\section{Variance floor of a stack of equally correlated sheets}

\subsection{Premises and conventions}

A stacked transistor contains $N$ sheets that conduct in parallel between a common source and a common drain. All sheets have the same nominal current $I_0>0$, and the current of sheet $i$ in a given stack is
\begin{equation}
I_i = I_0 + e_i , \qquad i = 1,\dots,N .
\end{equation}
The errors $e_i$ vary from stack to stack. The symbol $\langle\cdot\rangle$ denotes the expectation over the population of stacks, whereas a bar denotes the average over the $N$ sheets of one stack. The premises on the errors are
\begin{equation}
\langle e_i\rangle = 0, \qquad
\langle e_i^2\rangle = s^2, \qquad
\langle e_i e_j\rangle = \rho\, s^2 \quad (i\neq j),
\end{equation}
with $0<s^2<\infty$. Every sheet thus has the same variance $s^2$, and every pair of sheets has the same correlation coefficient $\rho$. No particular probability distribution is assumed.

The quantity of interest is the mean current per sheet,
\begin{equation}
\bar I = \frac{1}{N}\sum_{i=1}^{N} I_i ,
\end{equation}
and its variance over the population is called $V_N$. The total current of the stack is $N\bar I$, with nominal value $NI_0$. Its standard deviation divided by its nominal value is $N\sqrt{V_N}/(NI_0)=\sqrt{V_N}/I_0$, so the relative spread of the total current equals that of the mean current.

\subsection{Variance of the mean current}

Since $\langle e_i\rangle=0$, the expectation of $\bar I$ is $I_0$, and the deviation from it is
\begin{equation}
\bar I - I_0 = \frac{1}{N}\sum_{i=1}^{N} e_i .
\end{equation}
Squaring this sum and taking the expectation term by term gives
\begin{equation}
V_N = \frac{1}{N^2}\sum_{i=1}^{N}\sum_{j=1}^{N}\langle e_i e_j\rangle .
\end{equation}
The double sum has $N$ terms with $i=j$, each equal to $s^2$, and $N(N-1)$ terms with $i\neq j$, each equal to $\rho s^2$. Therefore
\begin{equation}
V_N = \frac{N s^2 + N(N-1)\rho s^2}{N^2}
    = \frac{s^2}{N}\left[1+(N-1)\rho\right] .
\end{equation}
Collecting the terms that do not depend on $N$ gives the equivalent form
\begin{equation}
V_N = \rho s^2 + \frac{(1-\rho)s^2}{N} .
\end{equation}
The first term is untouched by averaging over sheets. The second falls as $1/N$.

\subsection{Admissible correlations}

The correlation $\rho$ cannot be chosen freely. Let $C$ be the covariance matrix of the errors, with elements
\begin{equation}
C_{ij} = s^2\left[(1-\rho)\delta_{ij}+\rho\right] .
\end{equation}
Applied to the vector whose components all equal 1, $C$ multiplies it by
\begin{equation}
\lambda_1 = s^2\left[1+(N-1)\rho\right] .
\end{equation}
Applied to a vector whose components sum to zero, the constant part $\rho$ of the matrix contributes nothing, and $C$ multiplies the vector by
\begin{equation}
\lambda_2 = s^2(1-\rho) .
\end{equation}
The vectors with zero component sum form a space of dimension $N-1$, so these two eigenvalues, the second taken $N-1$ times, complete the spectrum. A real symmetric matrix is a covariance matrix if and only if none of its eigenvalues is negative. For $N>1$ this requires
\begin{equation}
-\frac{1}{N-1}\le \rho \le 1 .
\end{equation}

Suppose now that $\rho$ is held fixed while $N$ grows without bound. The lower limit must then be satisfied for every $N$, and since $-1/(N-1)$ tends to zero from below, any fixed negative $\rho$ violates it at some finite $N$. The large-$N$ limit at fixed correlation therefore requires $0\le\rho\le1$.

\subsection{The floor}

Let $0\le\rho\le1$ be independent of $N$, and let $s^2$ be independent of $N$ as well. Adding one sheet lowers the variance by
\begin{equation}
V_N - V_{N+1} = (1-\rho)s^2\left(\frac1N-\frac1{N+1}\right)
= \frac{(1-\rho)s^2}{N(N+1)} \ge 0 ,
\end{equation}
so the variance never rises with the number of sheets, and it falls strictly when $\rho<1$. Because the second term of $V_N$ vanishes as $1/N$,
\begin{equation}
\lim_{N\to\infty} V_N = \rho s^2 ,
\qquad
V_N-\rho s^2=\frac{(1-\rho)s^2}{N}\ge 0 .
\end{equation}
The value $\rho s^2$ is thus a lower bound for every $N$ and is also the limit. It is the variance floor of the stack.

Treating the sheets as uncorrelated would give the variance $s^2/N$. The ratio of the true variance to this estimate is
\begin{equation}
\frac{V_N}{s^2/N} = 1+(N-1)\rho ,
\end{equation}
which grows linearly with $N$ when $\rho>0$. The uncorrelated estimate even drops below the floor as soon as $s^2/N<\rho s^2$, that is, when $N\rho>1$.

\subsection{Shared width and independent thicknesses}

A geometric model shows how $\rho$ arises. Each sheet has a rectangular cross-section of width $W_i$ and thickness $T_i$, with the gate on all four sides. At fixed bias its current is taken to be proportional to the gated perimeter, and so to the sum of width and thickness, with the same constant $K$ for all sheets:
\begin{equation}
I_i = K\,(W_i+T_i) .
\end{equation}
One etch step defines the width of the whole stack, and the model assigns it a single error $w$ shared by all sheets. Each sheet thickness is set by its own epitaxial layer and has its own error $t_i$:
\begin{equation}
W_i = W_0 + w, \qquad T_i = T_0 + t_i .
\end{equation}
The errors $w,t_1,\dots,t_N$ are mutually independent, have zero mean, and are small enough to leave all widths and thicknesses positive. The variance of $w$ is $\sigma_w^2$, and that of each $t_i$ is $\sigma_t^2$, with $\sigma_w^2+\sigma_t^2>0$. Inserting the dimensions into the current gives
\begin{equation}
I_0 = K(W_0+T_0), \qquad e_i = K(w+t_i) .
\end{equation}
The current is linear in the dimensions, so no higher-order terms have been dropped. Independence removes the cross terms $\langle w t_i\rangle$ and, for $i\neq j$, $\langle t_i t_j\rangle$. What remains is
\begin{equation}
\langle e_i e_j\rangle = K^2\left(\sigma_w^2+\sigma_t^2\,\delta_{ij}\right) .
\end{equation}
This has the equally correlated form of the premises, with
\begin{equation}
s^2 = K^2(\sigma_w^2+\sigma_t^2), \qquad
\rho = \frac{\sigma_w^2}{\sigma_w^2+\sigma_t^2} .
\end{equation}
Here $\rho$ lies between 0 and 1 and does not depend on $N$, as the limit requires. Substitution into the variance of the mean yields
\begin{equation}
V_N = K^2\left(\sigma_w^2+\frac{\sigma_t^2}{N}\right),
\qquad \rho s^2 = K^2\sigma_w^2 .
\end{equation}
The variance contribution of the independent thickness errors falls as $1/N$, and the floor is the variance caused by the shared width error. If $\sigma_w=0$, then $\rho=0$ and the floor is zero.

\subsection{Numerical illustration: a four-sheet stack}

Consider a model stack with $N=4$. Its assumed nominal dimensions are $W_0=30$~nm and $T_0=6$~nm. The assumed standard deviations are $\sigma_t=0.4$~nm for each independent epitaxial thickness error and $\sigma_w=0.3$~nm for the shared width error. The results below belong to this model.

The constant $K$ cancels when the spread is divided by $I_0$. For a single sheet,
\begin{equation}
\frac{s}{I_0} = \frac{\sqrt{\sigma_w^2+\sigma_t^2}}{W_0+T_0}
= 1.39\,\% ,
\qquad
\rho = \frac{\sigma_w^2}{\sigma_w^2+\sigma_t^2} = 0.360 .
\end{equation}
The mean current of the four sheets has the relative standard deviation
\begin{equation}
\frac{\sqrt{V_N}}{I_0}
= \frac{s}{I_0}\sqrt{\frac{1+(N-1)\rho}{N}}
= 1.00\,\% ,
\end{equation}
while the floor, expressed in the same way, is
\begin{equation}
\frac{\sqrt{\rho}\,s}{I_0} = \frac{\sigma_w}{W_0+T_0}
= 0.833\,\% .
\end{equation}
Neglecting the correlation would give $s/(\sqrt{N}\,I_0)=0.694\,\%$. This lies below the floor, in accordance with $N\rho=1.44>1$: at the same $s$ and $\rho$, no number of sheets could reach the spread that the uncorrelated estimate assigns to four.

The relative spread with correlation is compared with the uncorrelated estimate in the figure, as a function of $N$ at fixed $W_0=30$~nm, $T_0=6$~nm, $\sigma_t=0.4$~nm and $\sigma_w=0.3$~nm; the lines are continuous guides, and only integer $N$ describes a stack. The two coincide for a single sheet, but the correlated spread then levels off towards the floor from above, whereas the uncorrelated estimate crosses the floor at $N=1/\rho=2.78$ and keeps falling.

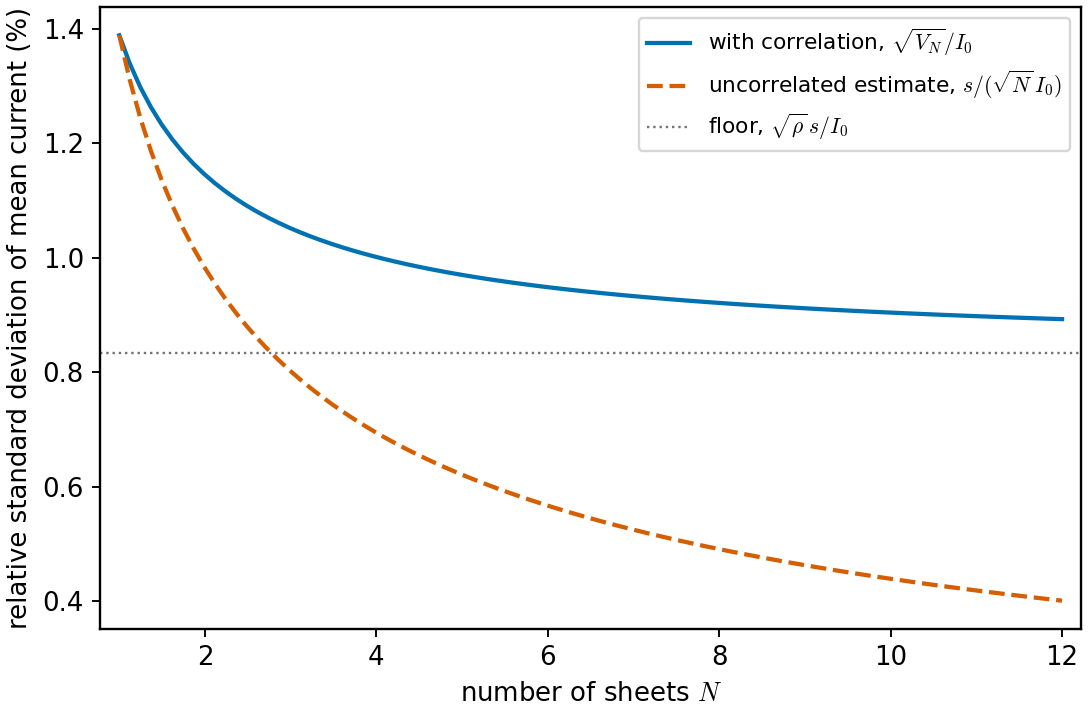

